Student: A derivative coupling compares electronic states at neighbouring geometries, while a symmetry label belongs to one geometry. If I move the nuclei I may destroy the symmetry. How can labels at one geometry decide whether the coupling vanishes?

Lecturer: We will turn the derivative into a matrix element between states at that one geometry, and then apply the group to the matrix element. I need four premises.

P1. There are N nuclei with masses m_A and positions X_A = X⁰_A + u_A. The 3N components of the mass-weighted displacements √(m_A) u_A are combined by a real orthogonal transformation into coordinates Q_a, so that Q = 0 is the reference geometry. With ∂_a = ∂/∂Q_a, the nuclear kinetic energy is T = −(ħ²/2) Σ_a ∂_a².

P2. The electronic Hamiltonian H(Q) consists of the kinetic energy of the electrons and the Coulomb interactions among all electrons and nuclei. It contains no spin operator and no external field. Its eigenstates φ_j, with energies E_j(Q), are orthonormal at each Q. Brackets denote integration over the electron positions and summation over their spins.

P3. The reference geometry has a finite point group G with h elements. Each element carries every nucleus onto a nucleus of the same charge and mass.

P4. The two states of interest, φ_i and φ_j, are bound and differentiable along the coordinate considered, and E_i ≠ E_j at Q = 0.

Student: First tell me which quantity is supposed to vanish, and where it enters the dynamics.

Lecturer: Write the full wavefunction as the Born-Huang expansion Ψ = Σ_j η_j(Q) φ_j over a complete set of electronic states, and insert it in (T + H)Ψ = ℰΨ. The product rule gives

∂_a²(η_j φ_j) = (∂_a²η_j) φ_j + 2(∂_aη_j)(∂_aφ_j) + η_j ∂_a²φ_j.

Projecting on φ_i and using orthonormality, we get

(T + E_i) η_i − (ħ²/2) Σ_j Σ_a (2 F_ij^a ∂_a + K_ij^a) η_j = ℰ η_i,   (1)

where

F_ij^a = ⟨φ_i|∂_aφ_j⟩,   K_ij^a = ⟨φ_i|∂_a²φ_j⟩.   (2)

The derivative coupling is F_ij^a. It multiplies the nuclear derivative ∂_aη_j in the equation for η_i, and it is the subject of the rule.

Student: Then why not say that ∂_a transforms like Q_a and be done? Why do you need different energies?

Lecturer: Because the eigenvalue equation leaves you free to choose how the states at neighbouring geometries are connected. Replace each φ_j by exp(iγ_j) φ_j, with a real differentiable function γ_j(Q); an i that is not an index is the imaginary unit. Definition (2) then gives

F_ij^a → exp[i(γ_j − γ_i)] F_ij^a + i δ_ij ∂_aγ_j.   (3)

With γ_j = cQ_a, the diagonal element F_jj^a shifts by ic for any real c, whatever the symmetry of Q_a. So symmetry cannot make a diagonal element vanish unless a phase convention is added. For i ≠ j the modulus is unchanged, and it makes sense to ask whether the element is zero.

There is a similar freedom for two real states that stay degenerate along Q_a. The combinations cos θ φ₁ − sin θ φ₂ and sin θ φ₁ + cos θ φ₂ are eigenstates too, for any function θ(Q). Their coupling is F_12^a + ∂_aθ, because F_11^a = F_22^a = 0 and F_21^a = −F_12^a for real orthonormal states. That can be given any value. P4 excludes both cases.

Student: All right. Now get rid of the derivative of the state.

Lecturer: Differentiate Hφ_j = E_jφ_j:

(∂_aH) φ_j + H ∂_aφ_j = (∂_aE_j) φ_j + E_j ∂_aφ_j.

Project on φ_i. The term with ∂_aE_j drops out by orthogonality. Since H is Hermitian, it acts to the left and gives E_i. What remains is ⟨φ_i|∂_aH|φ_j⟩ + E_i F_ij^a = E_j F_ij^a, and P4 lets us divide:

F_ij^a = ⟨φ_i|∂_aH|φ_j⟩ / (E_j − E_i).   (4)

Call V_a the operator ∂_aH evaluated at Q = 0. At the reference geometry, F_ij^a vanishes if and only if ⟨φ_i|V_a|φ_j⟩ does. Both states in this matrix element belong to the symmetric geometry, so their labels are defined.

Student: You have moved my objection into V_a. It still knows about the distorted molecule, and the distorted Hamiltonian does not commute with the group.

Lecturer: It does not have to commute. We need to know how it transforms. Let R_g be the orthogonal 3 × 3 matrix of the operation g, and define a unitary operator that acts on the electron positions and leaves the spins alone:

(U_g φ)(r₁, r₂, …) = φ(R_g⁻¹r₁, R_g⁻¹r₂, …).

The electronic kinetic energy and the electron repulsion are unchanged by U_g, since an orthogonal transformation preserves Laplacians and distances. In the attraction to nucleus A, conjugation with U_g replaces the distance |r − X_A| by

|R_g⁻¹r − X_A| = |r − R_g X_A|.

The electrons therefore see nucleus A at R_g X_A. By P3, R_g X⁰_A is the reference position of an identical nucleus, which I call gA. Hence

R_g X_A = X⁰_gA + R_g u_A.

This is the reference geometry with a new set of displacements, in which nucleus gA is displaced by R_g u_A. The nuclear repulsion is the same for the old and the new set, because all internuclear distances are preserved. The map from the old to the new displacements is linear. It is also orthogonal in the mass-weighted coordinates, since it applies R_g to each vector and permutes equal masses. Write it as Q → D(g)Q. We have shown that

U_g H(Q) U_g⁻¹ = H(D(g)Q).   (5)

Student: So an operation turns the Hamiltonian of one distorted molecule into that of another distorted molecule.

Lecturer: Yes, and that holds for every Q, so we may differentiate it. At Q = 0, equation (5) says that H(0) commutes with every U_g. Its derivative with respect to Q_a at Q = 0 is, by the chain rule,

U_g V_a U_g⁻¹ = Σ_a′ D_a′a(g) V_a′.   (6)

The matrices D(g) form a representation of G. Choose the orthogonal transformation in P1 so that they all split into the same smallest real blocks. A symmetry coordinate is a member of one block. I call the matrices of that block D^Q(g) and their representation Γ_Q. In (6) the sum then runs over this block, so the operators V_a transform according to Γ_Q.

Student: And the states? If a level is degenerate, U_g need not return the state I started with.

Lecturer: It returns a state of the same energy, because it commutes with H(0). Take orthonormal eigenstates φ_jn of energy E_j whose span contains φ_j and is mapped into itself by all U_g. A basis of the whole level is such a set. Then

U_g φ_jn = Σ_n′ D^j_n′n(g) φ_jn′,

and the matrices D^j(g) form the representation Γ_j. Define φ_im, D^i(g) and Γ_i in the same way for the other energy.

Now collect all the matrix elements v_man = ⟨φ_im|V_a|φ_jn⟩. Since U_g is unitary,

v_man = ⟨U_g φ_im| U_g V_a U_g⁻¹ |U_g φ_jn⟩.

Insert the three transformation laws. The coefficients that come out of the bra are complex conjugated, which I mark by a star:

v_man = Σ_m′a′n′ D^i_m′m(g)* D^Q_a′a(g) D^j_n′n(g) v_m′a′n′.

Regard the elements as one row vector v, and let Λ(g) = D^i(g)* ⊗ D^Q(g) ⊗ D^j(g) be the Kronecker product. These matrices form the product representation Γ_i* ⊗ Γ_Q ⊗ Γ_j, and the last equation reads

v = v Λ(g) for every g in G.   (7)

Student: That is a set of linear conditions. I do not yet see a zero.

Lecturer: Average them over the group. This gives v = vP, with P = (1/h) Σ_g Λ(g). Multiplying all group elements by a fixed g′ merely reorders them, so Λ(g′)P = P. Averaging this over g′ gives P² = P, so P is a projector.

Every column vector in the range of P is left unchanged by all Λ(g), and every such invariant vector is left unchanged by P. The rank of P is therefore the number ν of times that the totally symmetric representation occurs in the product. A projector has eigenvalues 0 and 1, so its rank equals its trace. The trace of a Kronecker product is the product of the traces, and these traces are the characters χ_i, χ_Q and χ_j. Thus

ν = (1/h) Σ_g χ_i(g)* χ_Q(g) χ_j(g).   (8)

If ν = 0, then P has rank zero and is the zero matrix, and v = vP = 0. All the elements v_man vanish together, and so does the element between any linear combinations of the partners. It does not matter which combinations continue differentiably along Q_a. By (4), their derivative coupling is zero at Q = 0.

Student: Is the star more than decoration? I would have written Γ_i ⊗ Γ_Q ⊗ Γ_j.

Lecturer: You may drop it when the characters of Γ_i are real. Otherwise it can change the answer. Take the group C₃, a totally symmetric coordinate, and two states that are both multiplied by ε = exp(2πi/3) under the generating rotation. Equation (8) gives ν = (1 + |ε|² + |ε|⁴)/3 = 1. Without the star you would get (1 + ε² + ε⁴)/3 = 0, and you would forbid an element on which (7) places no restriction.

Student: And if ν is not zero, may I conclude that the states are coupled?

Lecturer: No. Equation (7) then confines v to a space of dimension ν, and that space contains the zero vector. The condition is necessary and not sufficient. Spin supplies zeros that the point group does not detect.

Student: How does spin enter, when the Hamiltonian contains none?

Lecturer: That absence is what we use. By P2, H(Q) commutes at every Q with the total spin operators Ŝ², Ŝ_z and Ŝ_±. We can therefore choose states with definite S and M_S, the eigenvalues of Ŝ² and Ŝ_z being ħ²S(S + 1) and ħM_S. The spin operators do not depend on Q, so differentiating the commutators shows that they commute with ∂_aH as well. Take the matrix elements of [Ŝ², ∂_aH] = 0 and [Ŝ_z, ∂_aH] = 0:

[S_i(S_i + 1) − S_j(S_j + 1)] ⟨φ_i|∂_aH|φ_j⟩ = 0,
(M_S,i − M_S,j) ⟨φ_i|∂_aH|φ_j⟩ = 0.   (9)

With (4), the coupling vanishes unless both S and M_S agree. No point group was used in this step, so it holds at any geometry where P4 holds. A spin-orbit term would violate P2, and (9) is not claimed in its presence.

We now have the whole result. Under P1 to P4, the coupling F_ij^a along a symmetry coordinate at a geometry of point group G can be nonzero only if Γ_i* ⊗ Γ_Q ⊗ Γ_j contains the totally symmetric representation, and only if S_i = S_j and M_S,i = M_S,j.

Student: Show me what that does for a molecule. Take the B3u and B2u states of pyrazine.

Lecturer: We use a model of pyrazine, C₄H₄N₂, with an assumed planar geometry of symmetry D2h and two assumed singlet states, B3u below B2u. The labels depend on the axes, so I fix them. The molecule lies in the yz plane, with the two nitrogen nuclei at opposite points of the z axis. The four carbon nuclei occupy positions (0, ±y, ±z) with y and z nonzero, and the four hydrogen nuclei occupy another such set.

Let σ_x, σ_y and σ_z be the reflections that reverse x, y and z. They commute, each squares to the identity, and their products make up the eight elements of D2h. Each irreducible representation is then one-dimensional and is fixed by its three signs (s_x, s_y, s_z) under these reflections:

Ag: (+, +, +), like a constant
B1g: (−, −, +), like xy
B2g: (−, +, −), like xz
B3g: (+, −, −), like yz
Au: (−, −, −), like xyz
B1u: (+, +, −), like z
B2u: (+, −, +), like y
B3u: (−, +, +), like x

I use lower-case labels for nuclear coordinates. The product of B3u and B2u has the signs (−, −, +). For a coordinate with signs (s_x, s_y, s_z), the sum (8) over the eight elements factorises:

ν = (1 − s_x)(1 − s_y)(1 + s_z)/8.   (10)

This is 1 for b1g and 0 for each of the other seven species.

Student: That names a species. How many vibrations belong to it?

Lecturer: Count them with characters. A nucleus contributes to the trace of D(g) if g leaves it in place, and it then contributes the trace of R_g. The identity leaves all ten nuclei in place and gives 30. The reflection σ_x also leaves all ten and gives 10. The reflection σ_y leaves the two nitrogens and gives 2. The rotation σ_xσ_y leaves the same two and gives −2. The four elements containing σ_z move every nucleus and give 0.

The projector argument behind (8), applied to B1g ⊗ D, counts the b1g coordinates. Weighting each trace with the b1g sign gives

(30 − 10 − 2 − 2)/8 = 2.

One of these is the rigid rotation about z, whose displacements point along x and are proportional to −y. The other two rotations are b2g and b3g, and the translations are b1u, b2u and b3u. So of the 24 vibrations, a single one, of species b1g, is allowed to have a derivative coupling between these two states at the D2h geometry.

Student: But the nuclei do not stay at that geometry. Once the b1g mode is displaced, are the other couplings still zero?

Lecturer: Apply the theorem again with the displaced geometry as reference. The operations that survive are those that leave the b1g displacement unchanged: the identity, σ_xσ_y, σ_z and σ_xσ_yσ_z. They form the group C2h. On all four, the product of the B3u and B2u characters is +1. Equation (8), now with h = 4, gives ν = 1 for the ag coordinates as well as for the b1g coordinate. A coupling along an ag mode is thus forbidden at D2h and allowed after the displacement.

We can follow this in a two-state model. Keep the b1g mode Q_c and one ag mode Q_t, with angular frequencies ω_c and ω_t, and use the dimensionless coordinates q_c = Q_c √(ω_c/ħ) and q_t = Q_t √(ω_t/ħ). As a fixed real basis take the states at Q = 0, with |1⟩ for B3u and |2⟩ for B2u. By (7), a term linear in the coordinates must be b1g in the off-diagonal element and ag in the diagonal elements. The model is defined by

H₁₁ = w − Δ/2,   H₂₂ = w + Δ/2,   H₁₂ = H₂₁ = λq_c,   Δ = Δ₀ + κq_t.   (11)

Here Δ₀, κ and λ are constant energies. The function w(q_c, q_t) contains the harmonic potential and the mean linear term. It is common to both states and does not affect the eigenvectors. We stay in the region Δ > 0, where P4 holds.

Student: You have built the rule into (11), so it will be obeyed at q_c = 0. What does the model add?

Lecturer: The size of the allowed coupling, and the way the forbidden one grows. Write the eigenstates as

φ₁ = cos θ |1⟩ − sin θ |2⟩,   φ₂ = sin θ |1⟩ + cos θ |2⟩.

The element ⟨φ₁|H|φ₂⟩ equals λq_c cos 2θ − (Δ/2) sin 2θ. It vanishes for

θ = (1/2) arctan(2λq_c/Δ),

and the gap is then

Ω = E₂ − E₁ = Δ cos 2θ + 2λq_c sin 2θ = √(Δ² + 4λ²q_c²).

Let f_c and f_t be the couplings ⟨φ₁|∂φ₂/∂q_c⟩ and ⟨φ₁|∂φ₂/∂q_t⟩. Since ∂φ₂/∂θ = φ₁, they are the derivatives of θ:

f_c = λΔ/Ω²,   f_t = −λκq_c/Ω².   (12)

Equation (4) gives the same by the other route. Its numerators are λ cos 2θ = λΔ/Ω for q_c and −(κ/2) sin 2θ = −λκq_c/Ω for q_t, and division by Ω reproduces (12).

On the line q_c = 0, where the symmetry is D2h, we have f_c = λ/Δ and f_t = 0. Away from that line f_t is nonzero if λ and κ are. It is odd in q_c, whereas f_c is even.

Student: Then put numbers in.

Lecturer: Take the assumed values Δ₀ = 0.8 eV, λ = 0.2 eV, κ = 0.3 eV and ħω_c = 0.12 eV. The results belong to this model. At q_t = 0, equation (12) gives:

q_c = 0 (D2h): Ω = 0.800 eV, f_c = 0.250, f_t = 0
q_c = 1 (C2h): Ω = 0.894 eV, f_c = 0.200, f_t = −0.0750
q_c = −1 (C2h): Ω = 0.894 eV, f_c = 0.200, f_t = 0.0750
q_c = 2 (C2h): Ω = 1.13 eV, f_c = 0.125, f_t = −0.0938

To return to the mass-weighted coordinate of (1), multiply f_c by dq_c/dQ_c = √(ω_c/ħ). At the reference geometry the coupling between the B3u and B2u states along the b1g mode is

F_12^c = (λ/Δ₀) √(ω_c/ħ) = 1.34 amu^(−1/2) Å⁻¹,

and along each of the other 23 vibrations it is zero by (10). If the B2u state were a triplet and the B3u state a singlet, (10) would still give ν = 1 for the b1g mode, but (9) would make that coupling zero as well.

Equation (12) shows how the zero of the ag coupling between the two singlet states is lifted by a b1g displacement, and the figure plots both couplings against q_c at q_t = 0, with Δ₀ = 0.8 eV, λ = 0.2 eV and κ = 0.3 eV. At the D2h geometry the allowed coupling f_c has its maximum, λ/Δ₀ = 0.250, while f_t passes through zero. On either side the symmetry is only C2h, and f_t grows linearly at first, reaches its largest magnitude at |q_c| = Δ₀/(2λ) = 2.0, and then falls off as the gap widens.

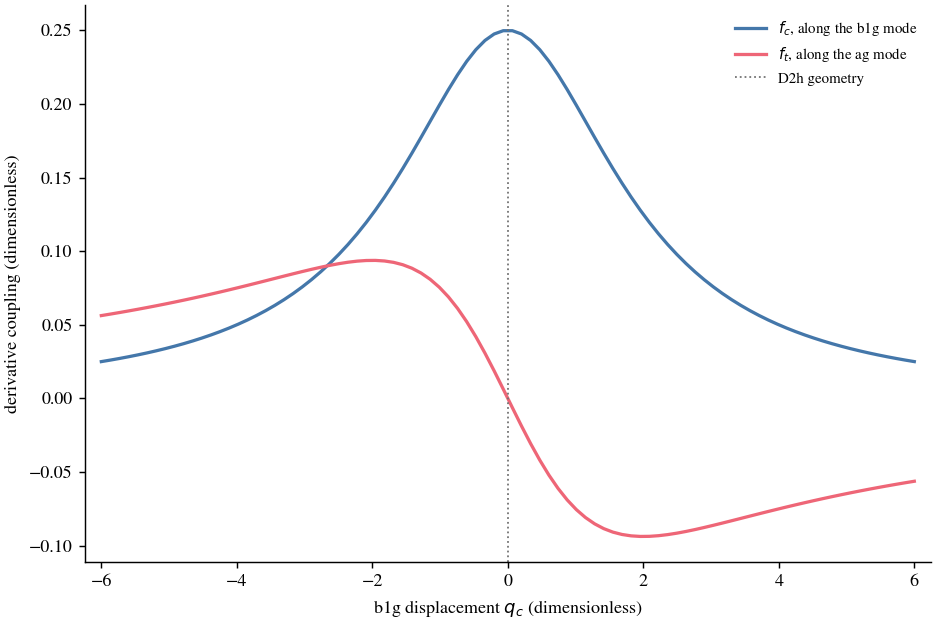

